# Sum rule for quantum-well electro-absorption

**Problem.** A Ge/SiGe quantum well carries an electric field $F$ along its growth axis $z$. Show that the total interband strength of all transitions ending in one electron subband does not depend on $F$. Find where the strength lost by the zero-field lines goes, and evaluate the transfer at 50 kV/cm.

## Premises and conventions

1. The elementary charge is $q>0$ and $m_0$ is the free-electron mass. The field points along $+z$, so an electron has potential energy $+qFz$ and a hole $-qFz$.
2. The well occupies $0<z<L$ between hard walls. One conduction band (mass $m_e$ along $z$) and one valence band (mass $m_h$ along $z$) are parabolic and uncoupled. Strain and the electron–hole Coulomb interaction are left out.
3. Envelopes vary slowly over a unit cell, so cell-periodic products are replaced by their cell averages.
4. The interband momentum matrix element $\mathbf p_{cv}$ is independent of energy, in-plane wavevector and field.
5. The valence band is full and the conduction band empty. The in-plane reduced mass $\mu$ is the same for all subband pairs.

With energies measured from the band edges at mid-well, the envelopes obey

$$\left[-\frac{\hbar^2}{2m_e}\frac{d^2}{dz^2}+qF\left(z-\tfrac L2\right)\right]f_n=E^e_n f_n,$$

$$\left[-\frac{\hbar^2}{2m_h}\frac{d^2}{dz^2}-qF\left(z-\tfrac L2\right)\right]g_m=E^h_m g_m,$$

with $f_n=g_m=0$ at both walls. The second equation is the valence-electron equation multiplied by $-1$, so $g_m$ is also the valence-electron envelope. All envelopes are chosen real and normalised.

## Part 1: the optical matrix element

The states, for well area $A$ and in-plane position $\boldsymbol\rho$, are

$$\psi_c=\frac{e^{i\mathbf k\cdot\boldsymbol\rho}}{\sqrt A}f_n(z)u_c(\mathbf r),\qquad \psi_v=\frac{e^{i\mathbf k'\cdot\boldsymbol\rho}}{\sqrt A}g_m(z)u_v(\mathbf r).$$

For polarisation $\hat{\mathbf e}$, the operator $\hat{\mathbf e}\cdot\mathbf p$ acts on a product of envelope and Bloch function by the product rule. The term in which it acts on the envelope contains the cell average of $u_c^*u_v$, which vanishes by orthogonality. The other term contains the cell average of $u_c^*\mathbf p u_v$, which is $\mathbf p_{cv}$. Hence

$$\langle\psi_c|\hat{\mathbf e}\cdot\mathbf p|\psi_v\rangle=\delta_{\mathbf k\mathbf k'}\,(\hat{\mathbf e}\cdot\mathbf p_{cv})\,O_{nm},\qquad O_{nm}=\int_0^L f_n g_m\,dz .$$

The field enters this matrix element through $O_{nm}$. Define the line strength $S_{nm}=O_{nm}^2$.

## Part 2: strength and absorption

Let light at normal incidence have vector potential $A_0\hat{\mathbf e}\cos\omega t$ in the well. The absorbing part of the perturbation $(q/m_0)\mathbf A\cdot\mathbf p$ has amplitude $qA_0/2m_0$. Let $P^2$ be the sum of $|\hat{\mathbf e}\cdot\mathbf p_{cv}|^2$ over the spin-degenerate band pairs. The golden rule gives the transition rate per area

$$W=\frac{2\pi}{\hbar}\left(\frac{qA_0}{2m_0}\right)^2P^2\sum_{n,m}S_{nm}\,\frac1A\sum_{\mathbf k}\delta\!\left(E_{nm}+\frac{\hbar^2k^2}{2\mu}-\hbar\omega\right),$$

where $E_{nm}=E_g+E^e_n+E^h_m$ and $E_g$ is the direct gap. Replacing the sum over $\mathbf k$ by an integral,

$$\frac1A\sum_{\mathbf k}\delta(\cdots)=\int_0^\infty\frac{k\,dk}{2\pi}\,\delta(\cdots)=\frac{\mu}{2\pi\hbar^2}\,\Theta(\hbar\omega-E_{nm}).$$

The intensity is $I=\tfrac12 n_r\varepsilon_0c\,\omega^2A_0^2$, with refractive index $n_r$. The absorbed fraction $a=\hbar\omega W/I$ therefore satisfies

$$n_r\,\omega\,a(\omega)=K\sum_{n,m}S_{nm}\,\Theta(\hbar\omega-E_{nm}),\qquad K=\frac{q^2P^2\mu}{2\varepsilon_0c\,m_0^2\hbar^2}.$$

Each transition adds a step of height $KS_{nm}$ to $n_r\omega a$, and $K$ is independent of $F$. The sum rule concerns these step heights. The fraction $a$ itself carries the further factor $1/(n_r\omega)$.

## Part 3: the sum rule

At fixed $F$ the hole equation is a regular Sturm–Liouville problem with a bounded potential on $(0,L)$. Its eigenfunctions $g_m$ therefore form a complete orthonormal set for square-integrable functions on that interval. The electron envelope belongs to this space, so

$$f_n=\sum_{m=1}^\infty c_m g_m,\qquad c_m=\int_0^L g_mf_n\,dz=O_{nm}.$$

Taking the norm and using $\int g_mg_{m'}dz=\delta_{mm'}$,

$$1=\int_0^L f_n^2\,dz=\sum_{m=1}^\infty O_{nm}^2 .$$

Thus

$$\boxed{\;\sum_{m=1}^{\infty}S_{nm}(F)=1\quad\text{for every }n\text{ and }F\;}$$

The field changes both $f_n$ and the set $\{g_m\}$, but at each field $f_n$ is normalised and the set is complete. The steps belonging to electron subband $n$ add up to $K$ at every field. At a finite photon energy, where the steps with $E_{nm}\le\hbar\omega$ contribute, their sum cannot exceed $K$.

## Part 4: where the lost strength goes

At $F=0$ both equations have the mass-independent eigenfunctions

$$s_j(z)=\sqrt{2/L}\,\sin(j\pi z/L),$$

so $S_{nm}(0)=\delta_{nm}$. The lines with $m=n$ are allowed and those with $m\ne n$ are forbidden. Subtracting the sum rule at field $F$ from the sum rule at zero field gives

$$S_{nn}(0)-S_{nn}(F)=\sum_{m\neq n}S_{nm}(F).$$

The strength lost by the allowed line reappears in the lines forbidden at zero field.

## Part 5: weak-field transfer for $n=1$

Let $\varepsilon_{e}=\pi^2\hbar^2/2m_{e}L^2$ and $\varepsilon_{h}=\pi^2\hbar^2/2m_{h}L^2$. The zero-field levels are $j^2\varepsilon_e$ and $j^2\varepsilon_h$. Define $X_{jk}=\langle s_j|z/L-\tfrac12|s_k\rangle$. With $x=z/L$, use

$$2\sin j\pi x\,\sin k\pi x=\cos(j-k)\pi x-\cos(j+k)\pi x,$$

$$\int_0^1x\cos p\pi x\,dx=\frac{(-1)^p-1}{\pi^2p^2}\qquad(p\text{ a nonzero integer}).$$

For $j+k$ odd this gives

$$X_{jk}=-\frac{2}{\pi^2}\left[\frac1{(j-k)^2}-\frac1{(j+k)^2}\right]=-\frac{8jk}{\pi^2(j^2-k^2)^2}.$$

For $j+k$ even, $X_{jk}=0$ by parity about mid-well.

First-order perturbation theory gives $f_1=s_1+\sum_{k>1} a_ks_k$ and $g_1=s_1+\sum_{k>1} b_ks_k$, with

$$a_k=-\frac{qFL\,X_{k1}}{(k^2-1)\varepsilon_e},\qquad b_k=+\frac{qFL\,X_{k1}}{(k^2-1)\varepsilon_h}.$$

The signs differ because the charges do. For normalised real functions, $1-O_{11}^2$ is the squared norm of $f_1-O_{11}g_1$. To first order in $F$ this vector is $\sum_k(a_k-b_k)s_k$. Therefore, to order $F^2$,

$$1-S_{11}=C\,(qFL)^2\left(\frac1{\varepsilon_e}+\frac1{\varepsilon_h}\right)^2,\qquad C=\frac{64}{\pi^4}\sum_{k=2,4,\dots}\frac{k^2}{(k^2-1)^6}=0.00361.$$

By Part 4 this is also the total strength gained by the forbidden lines.

## Part 6: numerical illustration

Take a model Ge well of width $L=12$ nm at $F=50$ kV/cm. The masses along $z$ are assumed to be $m_e=0.04\,m_0$ and $m_h=0.2\,m_0$. The direct gap is $E_g=0.8$ eV (room temperature, compiled value, Waroquiers 2013). Then

- $qFL=60$ meV
- $\varepsilon_e=65.3$ meV
- $\varepsilon_h=13.1$ meV

In the basis $s_j$, the two Hamiltonians are the matrices

$$H^e_{jk}=\varepsilon_e j^2\delta_{jk}+qFL\,X_{jk},\qquad H^h_{jk}=\varepsilon_h j^2\delta_{jk}-qFL\,X_{jk}.$$

Diagonalising them with the first twenty basis functions, and taking scalar products of the eigenvectors, gives the lines of electron subband 1:

| Hole subband $m$ | $E_{1m}(0)$ (eV) | $E_{1m}(F)$ (eV) | $S_{1m}(0)$ | $S_{1m}(F)$ |
|---|---|---|---|---|
| 1 | 0.878 | 0.875 | 1 | 0.904 |
| 2 | 0.918 | 0.918 | 0 | 0.0955 |
| 3 | 0.983 | 0.983 | 0 | 7.73 × 10⁻⁴ |
| 4 | 1.074 | 1.074 | 0 | 4.10 × 10⁻⁵ |

The allowed line loses $1-S_{11}=0.0963$. The three forbidden lines in the table gain $0.0963$ together, most of it in the line with $m=2$. The strength left for all $m>4$ is $1.0 \times 10^{-6}$. The weak-field formula of Part 5 gives a transfer of $0.110$.

How does the strength of electron subband 1 pass from the allowed line to the forbidden ones as the field grows? The line strengths are plotted against $F$ for $L=12$ nm, $m_e=0.04\,m_0$ and $m_h=0.2\,m_0$, together with the sum of the first four and the weak-field result for $S_{11}$. What $S_{11}$ loses appears mainly in $S_{12}$ while the sum stays close to 1, and the weak-field formula increasingly overestimates the transfer at higher fields.

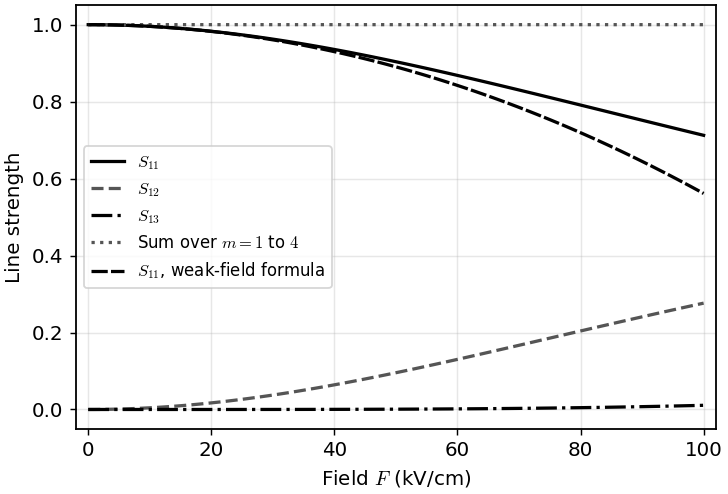

**Answer.** In this model the field moves a fraction 0.0963 of the strength of electron subband 1 out of its allowed line and into lines forbidden at zero field, while the total strength stays equal to 1.